# Madelung energy of a random fcc alloy with environment-dependent charges

## Model and target

I take a model Al–Cu wiring metal: an infinite rigid fcc crystal in which each site holds Cu with probability $x$ and Al with probability $1-x$, independently of all other sites. I set $S_i=+1$ for Cu and $S_i=-1$ for Al. The nearest-neighbour distance is $R_1$.

Site $i$ carries a point charge $e\,q_i$, fixed by its twelve nearest neighbours $k$:

$$q_i=\lambda\sum_{k}(S_i-S_k).$$

The number $\lambda$ is dimensionless and the same for every pair. Each neighbour pair contributes opposite amounts to its two members, so the crystal is neutral.

I write $\delta_i=S_i-m$ with $m=\langle S\rangle=2x-1$. The mean $m$ cancels from each difference, hence

$$q_i=\lambda\Big(12\,\delta_i-\sum_k\delta_k\Big),\qquad \langle\delta_i\delta_j\rangle=\sigma^2\ \text{if } i=j,\ \text{else }0,\qquad \sigma^2=4x(1-x).$$

With $k_e=e^2/(4\pi\varepsilon_0)$, the mean Madelung energy per atom is

$$E=\frac{k_e}{2}\sum_{j\neq i}\frac{\langle q_iq_j\rangle}{R_{ij}}.$$

The factor $1/2$ counts each pair once. I want to show that

$$\boxed{E=-4x(1-x)\,\alpha\,\frac{(16\lambda)^2}{2R_1}\,k_e},\qquad \alpha=\frac{1}{16}\left(15-\frac38-\frac{3\sqrt2}{4}-\sqrt3\right),$$

which gives $\alpha=$ 0.7395.

## Derivation 1: common neighbours in real space

I multiply out $q_iq_j$ for two different sites and average. A term survives if both factors refer to the same site.

- The product $12\,\delta_i\cdot12\,\delta_j$ averages to zero.
- If $i$ and $j$ are nearest neighbours, $\delta_i$ also occurs in the neighbour sum of $q_j$, and $\delta_j$ in that of $q_i$. Together these terms give $-24\,\lambda^2\sigma^2$.
- Each site that neighbours both $i$ and $j$ gives $+\lambda^2\sigma^2$.

With $n_{ij}$ common neighbours, and $A_{ij}=1$ for nearest neighbours and 0 otherwise,

$$\langle q_iq_j\rangle=\lambda^2\sigma^2\,(n_{ij}-24A_{ij}),\qquad i\neq j.$$

I measure positions in half cube edges, so the nearest-neighbour vectors are $(\pm1,\pm1,0)$ and their permutations. Then $n_{ij}$ is the number of ordered ways to write the separation as a sum of two such vectors:

- $(1,1,0)=(1,0,\pm1)+(0,1,\mp1)$, in either order: 4 ways.
- $(2,0,0)=(1,\pm1,0)+(1,\mp1,0)$, or the same with the third axis: 4 ways.
- $(2,1,1)=(1,1,0)+(1,0,1)$, in either order: 2 ways.
- $(2,2,0)=(1,1,0)+(1,1,0)$: 1 way.

These four types and the zero vector exhaust the sums of two nearest-neighbour vectors. Beyond them the charges are uncorrelated.

| Separation | Sites in shell | $R/R_1$ | $n$ | $\langle q_iq_j\rangle/(\lambda^2\sigma^2)$ |
|---|---|---|---|---|
| $(1,1,0)$ | 12 | $1$ | 4 | $-20$ |
| $(2,0,0)$ | 6 | $\sqrt2$ | 4 | $4$ |
| $(2,1,1)$ | 24 | $\sqrt3$ | 2 | $2$ |
| $(2,2,0)$ | 12 | $2$ | 1 | $1$ |

On the same site, $\langle q_i^2\rangle=(12^2+12)\lambda^2\sigma^2=12\cdot13\,\lambda^2\sigma^2$. Neutrality checks the table:

$$12\cdot13-12\cdot20+6\cdot4+24\cdot2+12\cdot1=0.$$

The energy is now a finite sum:

$$E=\frac{k_e\lambda^2\sigma^2}{2R_1}\left(-12\cdot20+\frac{6\cdot4}{\sqrt2}+\frac{24\cdot2}{\sqrt3}+\frac{12}{2}\right)
=\frac{k_e\lambda^2\sigma^2}{2R_1}\,16\left(-15+\frac{3\sqrt2}{4}+\sqrt3+\frac38\right).$$

The last bracket equals $-16\alpha$. Therefore $E=-\sigma^2\alpha(16\lambda)^2k_e/(2R_1)$, which is the boxed result.

## Derivation 2: composition waves and a Gaussian average

Here I count no common neighbours. I start from the power spectrum of the charges and turn the Coulomb sum into an average over wave vectors.

**Charge spectrum.** On a periodic block of $N$ sites I define $\delta_{\mathbf k}=N^{-1/2}\sum_j\delta_j e^{-i\mathbf k\cdot\mathbf r_j}$. Independent occupation gives the flat spectrum $\langle|\delta_{\mathbf k}|^2\rangle=\sigma^2$. The charge rule multiplies each wave by a factor. With $\mathbf u=(u,v,w)$ as the wave vector times half the cube edge,

$$q_{\mathbf k}=4\lambda\,(3-T)\,\delta_{\mathbf k},\qquad T=\cos u\cos v+\cos v\cos w+\cos w\cos u.$$

For an infinite block, the correlation $C(\boldsymbol\rho)=\langle q_0q_{\boldsymbol\rho}\rangle$ at separation $\boldsymbol\rho$, in half cube edges, therefore obeys

$$\sum_{\boldsymbol\rho}C(\boldsymbol\rho)\,e^{-i\mathbf u\cdot\boldsymbol\rho}=16\lambda^2\sigma^2(3-T)^2.$$

The sum is finite because each charge depends on a finite neighbourhood.

**Coulomb kernel.** For $\rho>0$,

$$\frac1\rho=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2\rho^2}\,ds.$$

The Gaussian $e^{-s^2\rho^2}$ is the mean of $e^{-i\mathbf u\cdot\boldsymbol\rho}$ when $u,v,w$ are independent normal variables of mean zero and variance $2s^2$. Averaging the spectrum over them gives

$$\sum_{\boldsymbol\rho}C(\boldsymbol\rho)e^{-s^2\rho^2}=16\lambda^2\sigma^2\,\Phi(s),\qquad \Phi(s)=\overline{(3-T)^2}.$$

**The average.** The required moments are

$$g=\overline{\cos u}=e^{-s^2},\qquad h=\overline{\cos^2u}=\tfrac12(1+g^4).$$

Since the three components are independent, $\overline T=3g^2$ and $\overline{T^2}=3h^2+6hg^2$. Hence

$$\Phi=9-18g^2+3h^2+6hg^2.$$

As $s\to\infty$, $g\to0$ and $h\to\frac12$, so $\Phi\to\frac{39}{4}$. In that limit the term $\boldsymbol\rho=0$ alone survives. This is the self term, which the energy excludes. I subtract it and insert $h$:

$$\Phi-\frac{39}{4}=-15g^2+\frac32g^4+3g^6+\frac34g^8.$$

**The integral.** Since $(2/\sqrt\pi)\int_0^\infty g^n\,ds=1/\sqrt n$,

$$\sum_{\boldsymbol\rho\neq0}\frac{C(\boldsymbol\rho)}{\rho}=16\lambda^2\sigma^2\left(-\frac{15}{\sqrt2}+\frac34+\frac{3}{\sqrt6}+\frac{3}{4\sqrt8}\right).$$

The true distance is $R=\rho R_1/\sqrt2$, so the bracket acquires a factor $\sqrt2/R_1$:

$$E=\frac{k_e}{2R_1}\,16\lambda^2\sigma^2\left(-15+\frac{3\sqrt2}{4}+\sqrt3+\frac38\right)=-\sigma^2\alpha\frac{(16\lambda)^2}{2R_1}k_e.$$

This is the boxed result again.

$\Phi(s)$ climbs steadily from zero towards the self term $\frac{39}{4}$ and stays below it, in this plot of the averaged spectrum against the Gaussian parameter $s$. The area between the curve and the line is proportional to $-E$, so every $s$ contributes to the energy with the same negative sign. The curve is independent of $x$, $\lambda$ and $R_1$, which enter only through the prefactor of $E$.

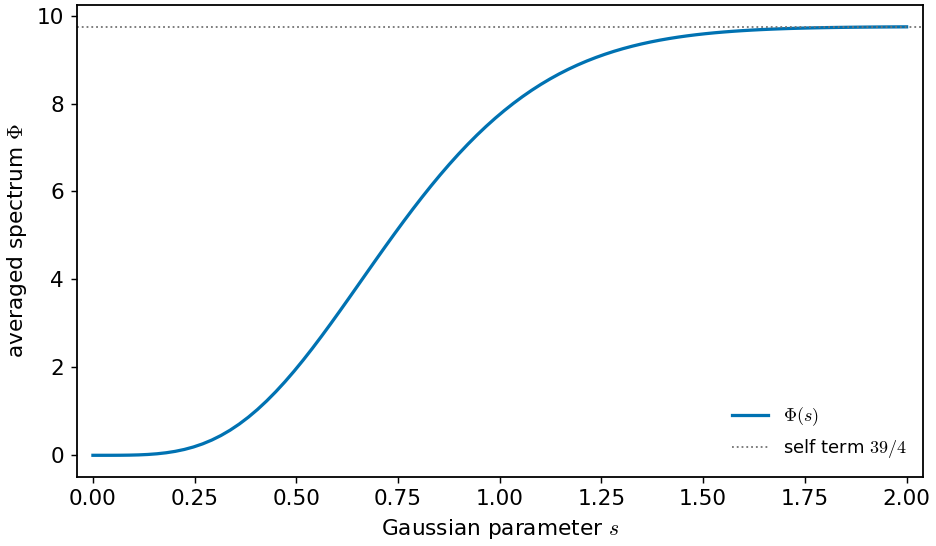

## What each route assumes

Both routes assume rigid fcc sites, the linear nearest-neighbour charge rule with one $\lambda$, and unscreened point charges.

**Derivation 1** uses the vanishing of $\langle\delta_i\delta_j\rangle$ between different sites, and the shell geometry of fcc. It uses no higher correlation of the occupations. Its table does not depend on the force law: for another pair interaction I would replace $1/R$ in the final sum and keep the correlations.

**Derivation 2** uses translational invariance of the averages, so that one spectrum describes the charges, and the flatness of the composition spectrum. It also uses the Gaussian representation of $1/R$ and the cubic axes, along which the average factorises. With pair correlations of finite range, $\sigma^2$ would become a function of $\mathbf u$ and would have to enter the Gaussian average.

## Consequences for the single-site picture

Suppose I replace every neighbour by the mean occupation $m$, as a single-site coherent-potential (CPA) treatment with a neutral medium does. The charge becomes $12\lambda\delta_i$. Charges on different sites are then independent with zero mean, and the Madelung energy vanishes. The nonzero $E$ comes from the dependence of each charge on its actual neighbours.

I can restore this energy through a site shift. Let $V_i$ be the energy of a charge $+e$ at site $i$ in the potential of all other sites; an electron has the opposite sign. The best linear fit of $V_i$ to $q_i$ in the least-squares sense has slope $\langle q_iV_i\rangle/\langle q_i^2\rangle=2E/\langle q_i^2\rangle$. With the Wigner–Seitz radius $r_{\rm WS}$, defined by $\frac{4\pi}{3}r_{\rm WS}^3=R_1^3/\sqrt2$, this reads

$$V_i\simeq-\alpha_{\rm scr}\frac{k_e\,q_i}{r_{\rm WS}},\qquad \alpha_{\rm scr}=\frac{64}{39}\,\alpha\,\frac{r_{\rm WS}}{R_1},$$

so $\alpha_{\rm scr}=$ 0.671. By construction, $\frac12\langle q_iV_i\rangle$ with this shift returns $E$.

Fitting species averages gives another coefficient. At fixed $S_i$ the mean charge is $12\lambda\delta_i$ on site $i$, $-\lambda\delta_i$ on each nearest neighbour and zero elsewhere. The mean shift is then $-k_e/R_1$ times the mean charge, and the coefficient is $r_{\rm WS}/R_1=$ 0.553. This is smaller than the least-squares value, so the definition of $\alpha_{\rm scr}$ has to be stated with its number.

For a scale, I choose a Cu fraction $x=$ 0.05 and assume $R_1=$ 0.28 nm and $\lambda=$ 0.01. The model then has a root-mean-square charge of 0.0544 $e$ and a Madelung energy of −9.25 meV per atom.